# Cut-rate decay and cutting distance of a truncating conditioner diamond

**Problem.** A conical diamond cuts a polishing pad while its tip wears flat. Find the decay of its cut rate and the distance at which cutting stops. Derive the limiting regimes and their crossovers, and evaluate them for a model of mild wear in a ceria slurry.

## 1. Premises

- The diamond is a rigid, initially sharp cone, taller than its penetration. Its half-angle $\theta$ lies between axis and flank, with $0<\theta<\pi/2$ and $t=\tan\theta$. It slides at speed $v$ over flat, uncut pad under a constant normal load $W$.
- The pad is rigid–plastic with hardness $H$. The pressure $H$ acts on the front half of the projected contact disc, any wear flat included. The contact radius $a$ is therefore constant:
$$W=\tfrac12\pi a^2H,\qquad a=\sqrt{\frac{2W}{\pi H}}.$$
- Archard's law gives the diamond volume lost after a sliding distance $x$ as $V=kWx$. The constant $k$ has the unit m²/N and carries the effect of the slurry. This volume is taken from the tip, leaving a flat of radius $r$ normal to the axis.
- The groove has the frontal outline of the submerged part, and its whole volume is removed. The cut rate $G$ is the pad volume removed per sliding distance; the volume per time is $vG$.

## 2. Dimensional analysis

The six quantities $G,x,W,H,k,\theta$ involve two dimensions, force and length. They form four groups: $G/a^2$, $x/a$, $kH$ and $\theta$. Since $k$ and $x$ enter through $V$, the middle two combine into $kHx/a$.

Changing $\theta$ at fixed radii stretches the diamond along its axis. This scales both $G$ and $V$ as $1/t$ and leaves the load balance unchanged. Hence

$$G=\frac{a^2}{t}\,f\!\left(\frac{kHxt}{a}\right),$$

and every characteristic distance is a numerical multiple of $a/(kHt)$.

## 3. The decay law

The lost tip is a cone of radius $r$ and height $r/t$, so

$$\frac{\pi r^3}{3t}=kWx=\frac{\pi}{2}kHa^2x.$$

Solving for $r$ gives

$$\frac ra=\xi^{1/3},\qquad \xi=\frac xX,\qquad \boxed{X=\frac{2a}{3kH\tan\theta}}$$

The groove is a trapezoid with parallel sides $2a$ and $2r$ and depth $(a-r)/t$. Its area is $G=(a^2-r^2)/t$, so

$$\boxed{\frac{G}{G_0}=1-\left(\frac xX\right)^{2/3}},\qquad G_0=\frac{a^2}{t}=\frac{2W}{\pi Ht}.$$

At $x=X$ the flat fills the contact disc and the depth vanishes. Beyond $X$ the flat carries the load without penetrating, and $G=0$.

The pad volume removed up to $x\le X$, and its final value, are

$$Q=\int_0^xG\,dx'=G_0x\left(1-\tfrac35\xi^{2/3}\right),\qquad Q_\infty=\tfrac25G_0X=\frac{4a^3}{15kHt^2}.$$

## 4. Short and long sliding distance

**Early, $\xi\ll1$.** To leading order $G=G_0$ and $Q=G_0x$. The relative corrections are $-\xi^{2/3}$ and $-\tfrac35\xi^{2/3}$. The slope $d(G/G_0)/d\xi=-\tfrac23\xi^{-1/3}$ diverges at the start, because the area of the flat grows as $V^{2/3}$.

**Late, $\varepsilon=1-\xi\ll1$.** The binomial series gives

$$\frac{G}{G_0}=\frac23\varepsilon+\frac19\varepsilon^2+O(\varepsilon^3).$$

Integration over the remaining distance gives

$$1-\frac{Q}{Q_\infty}=\frac56\varepsilon^2\left[1+\frac{\varepsilon}{9}+O(\varepsilon^2)\right].$$

The rate thus vanishes linearly, and the volume saturates quadratically.

**Crossovers.** The rate is halved at $\xi=2^{-3/2}$, that is at 0.354 of the cutting distance. By then a fraction 0.619 of $Q_\infty$ has been removed. The two asymptotes of the volume, $G_0x$ and $Q_\infty$, intersect at $\xi=2/5$, where $Q/Q_\infty$ is 0.674.

## 5. Limits of the parameters

Fix a service distance $x=L$. Eliminating $a$ gives

$$\xi^2=\frac{9\pi k^2L^2H^3t^2}{8W}.$$

Vary one parameter $p$ at a time, and let $p_c$ be the value at which $\xi=1$. With $G_0$ evaluated at the same $p$, the decay law becomes

$$\frac{G}{G_0}=1-\left(\frac{p}{p_c}\right)^m.$$

| $p$ | $m$ | Threshold $p_c$ | Weak wear | Cutting has stopped | Half rate |
|---|---|---|---|---|---|
| $k$ | $2/3$ | $2a/(3HLt)$ | $k\ll k_c$ | $k\ge k_c$ | $2^{-3/2}k_c$ |
| $t$ | $2/3$ | $2a/(3kHL)$ | $t\ll t_c$ | $t\ge t_c$ | $2^{-3/2}t_c$ |
| $H$ | $1$ | $[8W/(9\pi k^2L^2t^2)]^{1/3}$ | $H\ll H_c$ | $H\ge H_c$ | $H_c/2$ |
| $W$ | $-1/3$ | $9\pi k^2L^2H^3t^2/8$ | $W\gg W_c$ | $W\le W_c$ | $8W_c$ |

In the weak-wear regime the relative correction to $G_0$ is $-(p/p_c)^m$. Near the threshold, put $p=p_c(1+\delta)$ with $m\delta<0$. Then

$$\frac{G}{G_0}=-m\delta\left[1+\frac{m-1}{2}\delta+O(\delta^2)\right].$$

The removed volume scales differently on the two sides:

$$Q\simeq G_0L\propto\frac{WL}{Ht}\quad(\xi\ll1),\qquad Q=Q_\infty\propto\frac{W^{3/2}}{kH^{5/2}t^2}\quad(\xi\ge1).$$

A heavier load lengthens the cutting distance, $X\propto W^{1/2}H^{-3/2}$. The wear per distance grows as $W$, but the volume to be worn away, $\pi a^3/(3t)$, grows as $W^{3/2}$.

Both $G_0$ and $X$ are proportional to $\cot\theta$. With angles in radians, a slender cone has

$$\cot\theta=\theta^{-1}\left[1-\tfrac13\theta^2+O(\theta^4)\right],$$

so both grow as $1/\theta$ while the cone remains taller than the initial depth $a\cot\theta$. A blunt cone with $\varphi=\pi/2-\theta\ll1$ has

$$\cot\theta=\varphi\left[1+\tfrac13\varphi^2+O(\varphi^4)\right],$$

so both vanish as $\varphi$, and $Q_\infty$ vanishes as $\varphi^2$.

## 6. Changing two premises

**An initial flat.** Let the tip start with a flat of radius $r_0=\rho a$, where $0<\rho<1$. Keep $G_0$ and $X$ as the sharp-cone values. The volume balance becomes $r^3=r_0^3+a^3\xi$, so

$$\frac{G}{G_0}=1-(\rho^3+\xi)^{2/3},$$

and cutting stops at $X(1-\rho^3)$. Expansion on either side of $\xi=\rho^3$, before cutting stops, gives

$$\frac{G}{G_0}\simeq1-\rho^2-\frac{2\xi}{3\rho}+\frac{\xi^2}{9\rho^4}\qquad(\xi\ll\rho^3),$$

$$\frac{G}{G_0}\simeq1-\xi^{2/3}-\frac{2\rho^3}{3\xi^{1/3}}\qquad(\xi\gg\rho^3).$$

The initial slope is now finite. For $\rho^3\ll1$, linear decay crosses over to the two-thirds law at $x_0=\rho^3X$.

**More support under the flat.** Return to the sharp cone, and let a fraction $\beta$ of the flat bear the pressure $H$, with $1/2\le\beta\le1$. Write $b$ for the contact radius, whose initial value is $a$. The load balance is

$$W=\pi H\left[\tfrac12(b^2-r^2)+\beta r^2\right].$$

Hence $b^2-r^2=a^2-2\beta r^2$. The relation $r=a\xi^{1/3}$ still holds, and $G=(b^2-r^2)/t$ becomes

$$\frac{G}{G_0}=1-\left(\frac{x}{X_\beta}\right)^{2/3},\qquad X_\beta=\frac{X}{(2\beta)^{3/2}}.$$

The exponent is unchanged, and the cutting distance shortens as $\beta$ rises.

## 7. Numbers for mild wear in a ceria slurry

Mild wear is represented by an assumed $k$ of 1.0 × 10⁻¹⁸ m²/N. Also assumed are a load of 0.02 N on the diamond, a pad hardness of 50 MPa, a half-angle of 60° and a speed of 0.5 m/s. All results below belong to this model.

| Quantity | Value |
|---|---|
| Wear group $kH$ | 5.0 × 10⁻¹¹ |
| Contact radius $a$ | 16.0 µm |
| Initial depth $a/t$ | 9.21 µm |
| Initial cut rate $G_0$ | 147 µm² |
| Half-rate distance | 43.4 km |
| Cutting distance $X$ | 123 km |
| Cutting time $X/v$ | 68.2 h |
| Total volume $Q_\infty$ | 7.22 cm³ |

For a service distance $L$ of 10 km, $\xi$ is 0.0814, on the weak-wear side of the half-rate crossover. The ratio $G/G_0$ is 0.812, and the removed volume is 1.30 cm³. The crossovers at this distance are:

| Parameter varied | Half rate | Cutting stops |
|---|---|---|
| $k$ (m²/N) | 4.34 × 10⁻¹⁸ | 1.23 × 10⁻¹⁷ |
| $\theta$ (degrees) | 82.4 | 87.3 |
| $H$ (MPa) | 133 | 266 |
| $W$ (N) | 0.00106 | 1.33 × 10⁻⁴ |

A tenfold larger $k$ takes the diamond past the half-rate crossover and leaves $G/G_0$ at 0.128.

An assumed initial flat of radius 3 µm gives a crossover distance $x_0$ of 0.816 km, shorter than $L$. At $L$ the ratio $G/G_0$ is then 0.8021 from the full expression and 0.8019 from the expansion for $\xi\gg\rho^3$.

For the initially sharp cone, full support of the flat ($\beta=1$) reduces the cutting distance from 123 km to 43.4 km.

An initial flat matters mainly at the start, whereas full support of the flat matters most late in the decay, as the plot of $G/G_0$ against sliding distance shows for the assumed $k$, $W$, $H$ and $\theta$. With $r_0$ of 3 µm the ratio starts at $1-\rho^2$, or 0.965, and approaches the sharp-cone curve beyond $x_0$. With $\beta=1$ cutting stops at 43.4 km, just where the sharp cone of the original model has fallen to half its initial rate.

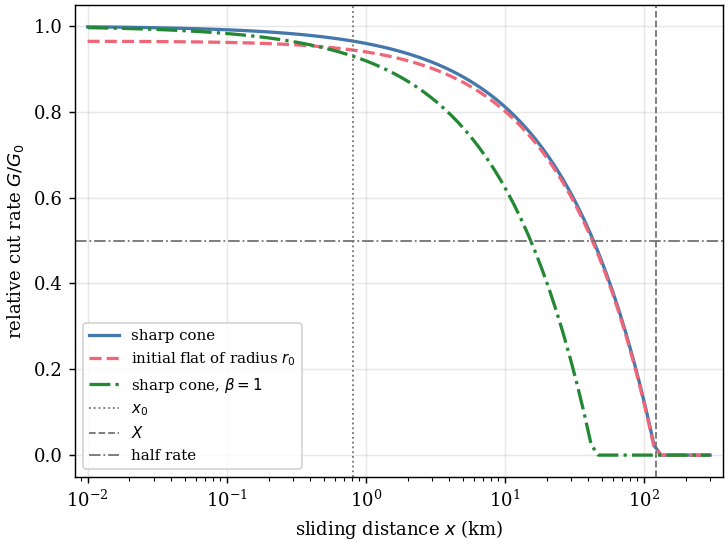

